How do I get a capture–emission time map from stress and recovery data?

I hold the gate of an a-Si:H thin-film transistor at a positive bias for a time ts, switch it to zero, and read the threshold shift ΔVth after a recovery time tr. The temperature is 350 K throughout. Repeating this gives me a table ΔVth(ts,tr). I want to turn it into a map that says how much of the shift comes from traps with capture time τc and emission time τe.

If every trap relaxes exponentially, I would expect to need a double inverse Laplace transform. Can a mixed derivative of the data do the job instead? If so, what is its sign, what changes on logarithmic axes, and how far is the result from the true distribution?

Answer

For independent first-order traps with widely spread time constants, the density of threshold shift is

g(τc,τe) ≈ −∂²ΔVth/∂ts∂tr, evaluated at ts = τc and tr = τe,

and the density on logarithmic axes is τc τe g. The derivative returns the true logarithmic density smoothed by a known kernel about one decade wide. That kernel gives a precise meaning to "widely spread" and a bound on the error.

1. Premises

(A) First-order traps. The device contains a fixed set of traps, each either empty or holding one electron. An empty trap fills at a rate κin and a filled trap empties at a rate κout. The rates differ from trap to trap.

(B) Independence. The two rates of a trap are fixed by the applied bias and the temperature. They do not depend on the occupation of other traps or on earlier history.

(C) Protocol. The temperature is constant. Every run starts from the stationary state at zero bias. The gate is switched abruptly to the stress bias, held there for ts, and switched abruptly back to zero for tr. Reading the threshold leaves the occupations unchanged, and ΔVth is counted from the threshold before stress.

(D) Additivity. Filling trap i raises the threshold by a fixed amount ηᵢ > 0, and these amounts add. The stationary occupation of each trap is at least as large under stress as at zero bias.

(E) Wide spread. The traps are numerous enough to be described by a smooth density, which varies slowly with the logarithms of the time constants. Section 7 states this as an inequality.

For traps in the gate dielectric, ηᵢ follows from Gauss's law. Let q be the elementary charge, ε the permittivity of the dielectric and A the gate area. Treat a trapped electron as a sheet of charge −q/A at a distance ℓ from the gate electrode. At threshold the charge and the surface potential of the semiconductor have fixed values, so the field between the sheet and the channel is the same as without the electron. The field between the gate and the sheet is therefore larger by q/(εA). It acts over the distance ℓ, so the gate voltage has to rise by

η = qℓ/(εA).   (1)

2. One trap through stress and recovery

By (A), the probability f that a trap is filled obeys

df/dt = κin (1 − f) − κout f.

By (B), the rates are constant while the bias is constant. Define the relaxation time τ and the stationary occupation f∞ by

1/τ = κin + κout,   f∞ = κin/(κin + κout).

The rate equation then reads df/dt = −(f − f∞)/τ, and its solution is

f(t) = f∞ + [f(0) − f∞] exp(−t/τ).   (2)

Each trap has one pair (τ, f∞) for each bias. Call the pair (τc, fS) under stress and (τe, fR) at zero bias. With this convention τc and τe are relaxation times at two different biases. They reduce to 1/κin under stress and 1/κout at zero bias when the opposing rate vanishes in each case. A map thus belongs to one stress bias, one recovery bias and one temperature.

By (C), stress starts from f = fR. Equation (2) gives f = fS + (fR − fS) exp(−ts/τc) at the end of stress, so the excess over the initial occupation is

f − fR = (fS − fR) [1 − exp(−ts/τc)].

During recovery the stationary value is fR again, and by (2) the excess decays with the factor exp(−tr/τe). Multiplying by η gives the contribution of this trap to the threshold shift:

a [1 − exp(−ts/τc)] exp(−tr/τe),   with a = η (fS − fR).   (3)

By (D), the amplitude a is non-negative.

3. The sum over traps defines the map

Define g so that g(τc,τe) dτc dτe is the sum of the amplitudes a of all traps whose time constants lie in the element dτc dτe. Its unit is V/s². It counts threshold shift rather than traps, since each trap enters with the weight η (fS − fR). For a discrete set of traps, g is a sum of delta functions.

Adding the contributions (3), as (D) allows, gives

ΔVth(ts,tr) = ∫∫ g(τc,τe) [1 − exp(−ts/τc)] exp(−tr/τe) dτc dτe,   (4)

with both integrals running from 0 to ∞. The total weight V∞ = ∫∫ g dτc dτe is the shift after an infinitely long stress and before any recovery.

Equation (4) makes no assumption that τc and τe are statistically independent. Premise (B) concerns different traps, and any correlation between the two time constants of the same trap is contained in g.

4. Why a mixed derivative appears

As a function of τc, the factor 1 − exp(−ts/τc) tends to 1 for τc ≪ ts and to 0 for τc ≫ ts. As a function of τe, the factor exp(−tr/τe) tends to 0 for τe ≪ tr and to 1 for τe ≫ tr. Replace each factor by a sharp step, at τc = ts and at τe = tr respectively. Sections 6 and 7 derive the error that this makes in the map.

With the steps, a trap contributes if it was fast enough to fill (τc < ts) and is slow enough to be still filled (τe > tr). The shift is the weight of g inside a rectangle:

ΔVth(ts,tr) ≈ ∫[0 to ts] dτc ∫[tr to ∞] dτe g(τc,τe).   (5)

The stress time is the upper limit of the first integral, so the fundamental theorem of calculus gives

∂ΔVth/∂ts ≈ ∫[tr to ∞] g(ts,τe) dτe.

The recovery time is the lower limit of the remaining integral, so the second differentiation brings a minus sign:

∂²ΔVth/∂ts∂tr ≈ −g(ts,tr).

Renaming the arguments,

g(τc,τe) ≈ −∂²ΔVth/∂ts∂tr at ts = τc, tr = τe.   (6)

The sign expresses that longer stress enlarges the rectangle while longer recovery shrinks it.

5. Logarithmic axes

Take a reference time t₀ = 1 s and define

u = ln(τc/t₀),   v = ln(τe/t₀),   x = ln(ts/t₀),   y = ln(tr/t₀).

The logarithmic density G must assign the same shift to the same traps, so G du dv = g dτc dτe. Since dτc = τc du and dτe = τe dv,

G(u,v) = τc τe g(τc,τe).   (7)

G is measured in volts. One decade is an interval ln 10 in u or v, so the shift per decade of τc and per decade of τe is (ln 10)² G, where (ln 10)² = 5.30.

On the data side, ∂/∂x = ts ∂/∂ts and ∂/∂y = tr ∂/∂tr. Define the measured map as

M(x,y) = −∂²ΔVth/∂x∂y = −ts tr ∂²ΔVth/∂ts∂tr.   (8)

Multiplying (6) by τc τe shows that it is the statement M(x,y) ≈ G(x,y). This is the statement whose error has to be found.

6. What the derivative returns without the step approximation

In the logarithmic variables ts/τc = exp(x − u) and tr/τe = exp(y − v). Equation (4) becomes

ΔVth = ∫∫ G(u,v) [1 − exp(−e^(x−u))] exp(−e^(y−v)) du dv,   (9)

with both integrals over the whole real axis. Introduce the function

k(z) = exp(z − e^z).

By the chain rule, the x-derivative of the square bracket is k(x − u), and the y-derivative of the last factor is −k(y − v). Because k is bounded and G has finite total weight, the derivatives may be taken under the integral sign. The minus sign cancels the one in (8), leaving

M(x,y) = ∫∫ G(u,v) k(x − u) k(y − v) du dv.   (10)

The measured map is thus the true map convolved with k along each axis. Equation (10) rests on (A) to (D) and does not use (E).

The properties of k follow from one integral. Substituting w = e^z turns k(z) dz into exp(−w) dw, so for Re p > −1

∫ k(z) e^(pz) dz = ∫[0 to ∞] w^p exp(−w) dw = Γ(1 + p).   (11)

At p = 0 this shows that k has unit area. Since k is also positive, it is a probability density, and the logarithm of (11) generates its cumulants. The series of the log-gamma function is

ln Γ(1 + p) = −γp + (π²/12) p² + …,   (12)

where γ = 0.5772 is Euler's constant. The first and second derivatives at p = 0 give

mean of k = −γ,   variance of k = π²/6.

Also k′(z) = (1 − e^z) k(z), so k has its maximum at z = 0, with height 1/e. It falls to half of that at z = −1.46 and at z = 0.985, a full width of 1.06 decades.

Three consequences follow from (10).

First, smoothing conserves weight. The integral of M over the whole plane is V∞, because k has unit area.

Second, M is non-negative, because G and k are. A map that is negative beyond the measurement error contradicts at least one of the premises (A) to (D).

Third, a single trap of amplitude a at (u₀,v₀) appears as the spot a k(x − u₀) k(y − v₀). The spot peaks at ts = τc and tr = τe with height a/e², and is 1.06 decades wide at half height along each axis. Its centroid lies at u₀ − γ and v₀ − γ, on the short-time side of the peak.

7. The error bound, and the meaning of "widely spread"

Let G be twice continuously differentiable with maximum value Gmax. Let Wc and We be widths such that, everywhere in the plane,

|∂G/∂u| ≤ Gmax/Wc,   |∂²G/∂u²| ≤ Gmax/Wc²,

|∂G/∂v| ≤ Gmax/We,   |∂²G/∂v²| ≤ Gmax/We².

Premise (E) is the requirement Wc ≫ 1 and We ≫ 1. It restricts the variation along each axis, so a narrow diagonal ridge does not satisfy it, however many decades the ridge spans.

Start with a function φ of one variable whose second derivative obeys |φ″| ≤ K. Expand φ(x − z) about the point x + γ, from which its argument differs by −(z + γ). Taylor's theorem gives

φ(x − z) = φ(x + γ) − (z + γ) φ′(x + γ) + ρ,   with |ρ| ≤ K (z + γ)²/2.

Multiply by k(z) and integrate over z. The first term is unchanged, because k has unit area. The second vanishes, because the mean of z is −γ. The remainder is at most K/2 times the variance π²/6. Hence

|∫ k(z) φ(x − z) dz − φ(x + γ)| ≤ (π²/12) K.   (13)

Now apply (13) twice to (10). The convolution along v replaces G by G(u, y + γ), with an error of at most (π²/12) Gmax/We² for every u. The subsequent convolution along u averages this error with a positive weight of unit area, which cannot enlarge the bound. That same convolution replaces G(u, y + γ) by G(x + γ, y + γ), with a further error of at most (π²/12) Gmax/Wc². Adding the two,

|M(x,y) − G(x + γ, y + γ)| ≤ (π²/12) (1/Wc² + 1/We²) Gmax.   (14)

By the mean value theorem, G(x + γ, y + γ) differs from G(x,y) by at most γ (1/Wc + 1/We) Gmax. The triangle inequality then gives

|M(x,y) − G(x,y)| ≤ [γ (1/Wc + 1/We) + (π²/12) (1/Wc² + 1/We²)] Gmax.   (15)

The square bracket tends to zero as both widths grow, which proves (6) under premise (E). Both bounds measure the error as a fraction of the peak of G, not of its local value.

Comparing (14) with (15) shows that the error of first order in 1/W is a displacement of the map. It is removed by assigning the value measured at (ts,tr) to the time constants

τc = e^γ ts,   τe = e^γ tr,   with e^γ = 1.78.   (16)

This assignment applies to the logarithmic density. To obtain g from it, divide M by the product of the shifted time constants, as (7) requires.

A power law gives a check in closed form. Take G = G₀ exp(nu − mv) with 0 < n < 1 and m > 0. Its total weight is infinite, but the integral (9) converges. Substitute w = e^(x−u) in the stress factor and integrate by parts, then substitute w = e^(y−v) in the recovery factor. The two integrals are

e^(nx) ∫[0 to ∞] w^(−n−1) [1 − exp(−w)] dw = e^(nx) Γ(1 − n)/n,

e^(−my) ∫[0 to ∞] w^(m−1) exp(−w) dw = e^(−my) Γ(m).

The operation (8) multiplies their product by nm. With m Γ(m) = Γ(1 + m), this gives

M(x,y) = Γ(1 − n) Γ(1 + m) G(x,y).

By (12), the logarithm of the prefactor is γ (n − m) + (π²/12)(n² + m²) + …. The first term is the displacement (16), since G(x + γ, y + γ) = exp[γ (n − m)] G(x,y). The second has the form of the bound (14), with n and m in place of 1/Wc and 1/We.

8. Relation to the inverse transform

Setting p = −iω in (11) gives the Fourier transform of the kernel, Γ(1 − iω). By the convolution theorem, a ripple of angular frequency ω along one axis of G appears in M with its amplitude multiplied by the modulus of this transform. The reflection formula of the gamma function gives

|Γ(1 − iω)| = √[πω/sinh(πω)].   (17)

This factor is non-zero for every real ω, so error-free data over all times determine G. Dividing the Fourier transform of M by Γ(1 − iω) for each axis carries out the inversion that you expected to need.

A ripple with a period of P decades has ω = 2π/(P ln 10). The factor (17) is 0.80 for a period of five decades and 0.057 for a period of one decade. Restoring the one-decade ripple therefore multiplies any noise in M at that frequency by 18. The mixed derivative alone leaves this division out: it keeps the broad structure of G and attenuates the fine structure.

9. Working from a table

Choose two stress times ts₁ < ts₂ and two recovery times tr₁ < tr₂. Integrate (8) over the cell that they enclose in the (x,y) plane. Each integration undoes one derivative, so the weight of M in the cell is

D = ΔVth(ts₂,tr₁) − ΔVth(ts₁,tr₁) − ΔVth(ts₂,tr₂) + ΔVth(ts₁,tr₂).   (18)

In words, D is the extra shift produced by the longer stress, read at tr₁, minus what is left of that extra shift at tr₂.

Let the cell have side h along both logarithmic axes and centre (x,y). Then D/h² is the average of M over the cell. Averaging along one axis adds to z an independent variable that is uniform between −h/2 and h/2, with mean 0 and variance h²/12. The combined kernel is still positive, with unit area and mean −γ, and its variance is π²/6 + h²/12. These are the properties used to derive (13), so the same argument gives

|D/h² − G(x + γ, y + γ)| ≤ ½ (π²/6 + h²/12) (1/Wc² + 1/We²) Gmax.   (19)

For times spaced by one decade, h = ln 10, and D itself is the estimate of the shift per square decade. If the four readings have independent errors of standard deviation δ, their variances add, and the density D/h² has the standard deviation 2δ/h². Shrinking the cells thus raises the noise as 1/h², while the smoothing variance cannot fall below π²/6.

When neighbouring cells are added, the readings at shared corners cancel. The sum over a rectangular table is therefore (18) applied to its four outer corners. A part of the shift that does not depend on tr, such as that of traps with τe → ∞, cancels in (18) and does not appear in the map.

10. Numerical illustration

Take a model a-Si:H transistor stressed at a fixed positive gate bias and recovered at zero bias, both at 350 K. All trap and dielectric parameters below are assumed, so the results describe this model and are not properties of a-Si:H.

Assume a gate dielectric of thickness d = 300 nm and relative permittivity 7, with N = 10¹¹ traps per cm² at its interface with the channel. Assume that every trap has fS = 1 and fR = 0. Equation (1) with ℓ = d, summed over NA traps, gives

V∞ = qNd/ε = 776 mV.

Assume activated time constants τc = τ₀ exp(Ec/kBT) and τe = τ₀ exp(Ee/kBT), with τ₀ = 10⁻¹⁰ s. Here kB is Boltzmann's constant, and kBT = 30.2 meV. Assume that the two barriers are independent Gaussian variables. The barrier Ec under stress has mean 0.85 eV and standard deviation 0.12 eV. The barrier Ee at zero bias has mean 0.90 eV and standard deviation 0.15 eV.

Since u and v are linear in the barriers, they are Gaussian too. Their means uₘ and vₘ correspond to the median times τc = 174 s and τe = 911 s. Their standard deviations are those of the barriers divided by kBT, namely σu = 3.98 and σv = 4.97. The true map is

G(u,v) = Gmax exp[−(u − uₘ)²/(2σu²) − (v − vₘ)²/(2σv²)],   Gmax = V∞/(2π σu σv).   (20)

Its peak is (ln 10)² Gmax = 33.1 mV per square decade. The first and second derivatives of exp(−ξ²/2) are both bounded by 1 in magnitude, so the conditions of section 7 hold with Wc = σu and We = σv.

Inserting (20) into (9) and integrating numerically, with the full exponentials, gives the data that this transistor would produce. The entries are ΔVth in mV.

ts \ tr | 10 s | 100 s | 1000 s | 10000 s
10 s | 176.0 | 141.4 | 101.5 | 63.7
100 s | 302.2 | 242.8 | 174.3 | 109.4
1000 s | 429.0 | 344.7 | 247.4 | 155.2
10000 s | 523.3 | 420.5 | 301.8 | 189.4

For the central cell, both times run from 100 s to 1000 s. Equation (18), evaluated before rounding, gives

D = (344.7 − 242.8 − 247.4 + 174.3) mV = 28.8 mV.

The logarithmic centre of this cell lies at ts = tr = 316 s, which (16) assigns to τc = τe = 563 s. The estimated logarithmic density there is D/(ln 10)² = 5.42 mV. By (7), the estimated density on linear axes is g = 1.71 × 10⁻⁸ V/s².

Treating all nine cells in this way gives the map below, in mV per square decade. The value in parentheses is the true density (ln 10)² G from (20) at the same time constants.

τc \ τe | 56.3 s | 563 s | 5630 s
56.3 s | 24.8 (27.2) | 28.6 (31.6) | 27.1 (29.7)
563 s | 24.9 (27.1) | 28.8 (31.5) | 27.2 (29.6)
5630 s | 18.5 (19.3) | 21.4 (22.5) | 20.3 (21.1)

All nine entries are positive, as (10) requires. They add up to 222 mV, or 29% of V∞, and the rest of the weight of M lies outside the time window of the table.

The bound (19) allows a deviation of 10.8% of the peak density, which is 3.6 mV per square decade. The largest deviation among the nine cells is 3.0 mV per square decade, so differences of the sixteen readings reproduce the model's capture–emission time map at these points to 9.0% of its peak.

The true map (20) is compared with the mixed derivative (10) and the three cell values D along the cut τe = 563 s, all per square decade. Read at ts = τc and tr = τe, the derivative is displaced towards short times, and the assignment (16) removes this displacement. What remains is the smoothing, which leaves the curve slightly wider and lower than the true one; the cell values lie a little lower still, because each also averages over its cell.

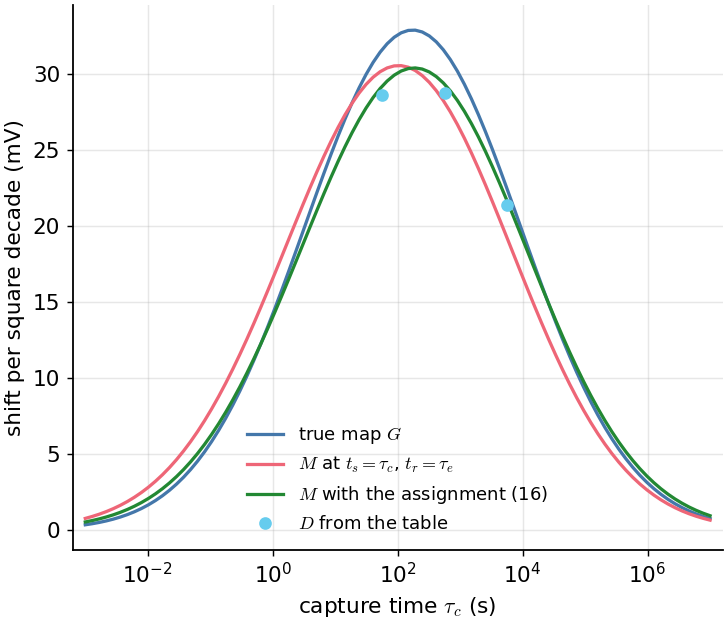

